# When the select transistor does not stop at threshold

A FLOTOX cell has its select gate at $V_G=$ 18 V and its bit line at $V_{BL}=$ 16 V. The highest voltage passed to the tunnel window is usually derived on one assumption: **the channel current is zero once the window node reaches threshold**. Dropping it lets the node rise further during the pulse.

## Where the assumption enters

All voltages refer to the grounded, uniformly doped p-type body. The channel is long, and the window node, at voltage $V$, is a constant capacitance $C$ without dc load. The body-effect coefficient is $\gamma=\sqrt{2q\varepsilon_s N_A}/C_{ox}$.

At threshold the surface potential at the node is $2\phi_F+V$. With depletion charge alone, the gate equation is

$$V_G-V_{FB}=\psi_x+\gamma\sqrt{\psi_x},\qquad \psi_x=2\phi_F+V_x .$$

Solving for $\sqrt{\psi_x}$ gives

$$V_x=\left[\sqrt{\gamma^2/4+V_G-V_{FB}}-\gamma/2\right]^2-2\phi_F .$$

Calling $V_x$ the maximum, when $V_{BL}>V_x$, sets the current to zero for $V\ge V_x$. That is the assumption.

## The first correction

Above $V_x$ the channel is in weak inversion. The gate and the depletion charge hold the surface potential at $\psi_x$, while a rising $V$ lowers the electron density. With $\phi_t=k_BT/q$, the total semiconductor charge per area has magnitude

$$C_{ox}\gamma\sqrt{\psi_x+\phi_t e^{-(V-V_x)/\phi_t}} .$$

Its first-order electron part is

$$Q_i=C_{ox}\,m\,\phi_t\,e^{-(V-V_x)/\phi_t},\qquad m=\frac{\gamma}{2\sqrt{\psi_x}} .$$

The current is $\mu(W/L)\int Q_i\,dV'$ from $V$ to $V_{BL}$. With $\beta=\mu C_{ox}W/L$, and the bit-line end term dropped,

$$I=I_x e^{-(V-V_x)/\phi_t},\qquad I_x=\beta m\phi_t^2 .$$

Let $t$ be the time since the node crossed $V_x$. Integrating $C\,dV/dt=I$ from $V=V_x$ gives

$$\boxed{\Delta V=V(t)-V_x=\phi_t\ln\!\left(1+\frac{\beta m\phi_t t}{C}\right)}$$

## Size in this cell

The model uses these assumed parameters:

| Parameter | Value |
|---|---|
| $V_{FB}$ | −0.9 V |
| $\phi_F$ | 0.4 V |
| $\gamma^2$ | 0.64 V |
| $\beta$ | 50 µA/V² |
| $C$ | 5 fF |
| $T$ | 300 K |
| $t$ | 1 ms |

| Result | Value |
|---|---|
| Threshold limit $V_x$ | 14.93 V |
| Current at threshold $I_x$ | 3.37 nA |
| Correction $\Delta V$ | 0.263 V |
| Node voltage at time $t$ | 15.19 V |

The correction is 1.8 % of $V_x$ and closes 25 % of the gap to the bit line. The node remains below $V_{BL}$, and the dropped end term is less than a millionth of the current at time $t$. Electron charge shifts the surface potential by at most $m\phi_t=$ 2.6 mV, which the derivation neglects.

Does the node voltage level off during the pulse once it has passed $V_x$? The plot shows $V(t)$ on a logarithmic time axis, with the gate at 18 V, the bit line at 16 V and the other parameters held at the values in the table. The curve first stays close to the threshold limit, then bends upward into a nearly straight climb of about 60 mV per decade, with no plateau up to 1 ms.

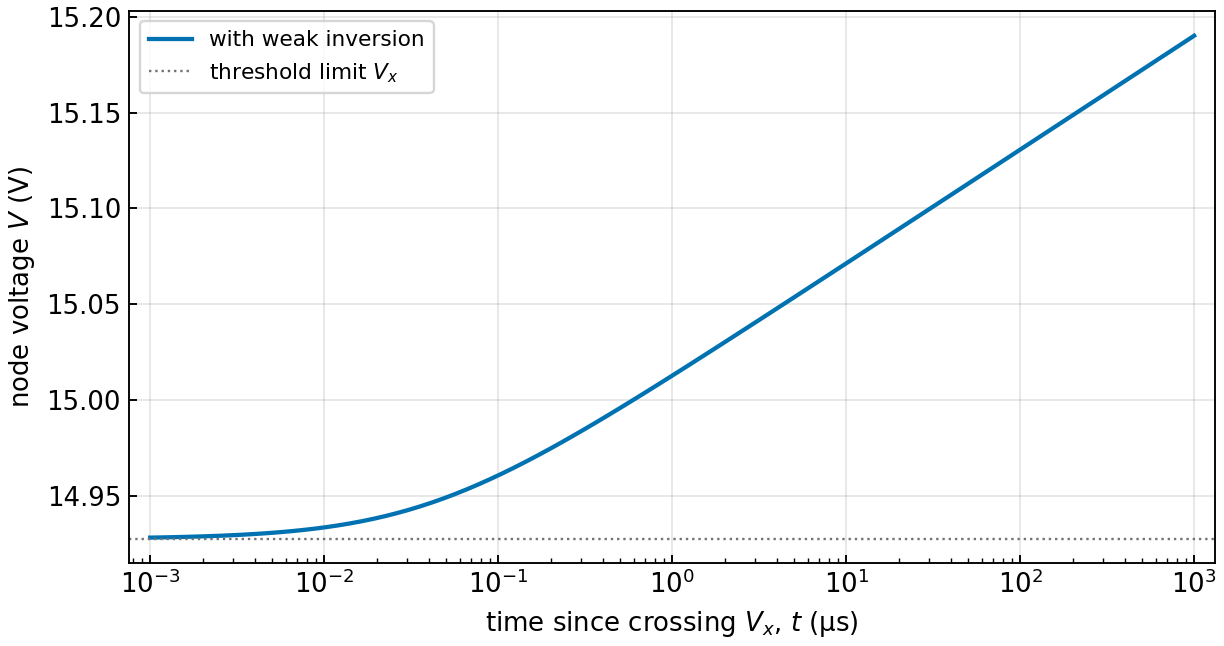

## What to do with it

- **Pulse length:** making $t$ ten times longer adds less than $\phi_t\ln 10=$ 59.5 mV, as long as the end term stays dropped.
- **Leakage:** at time $t$ the transistor supplies 0.129 pA. A constant load above this current makes the node settle below the voltage in the table.

For this model cell, $V_x$ marks the change from fast charging to logarithmic creep.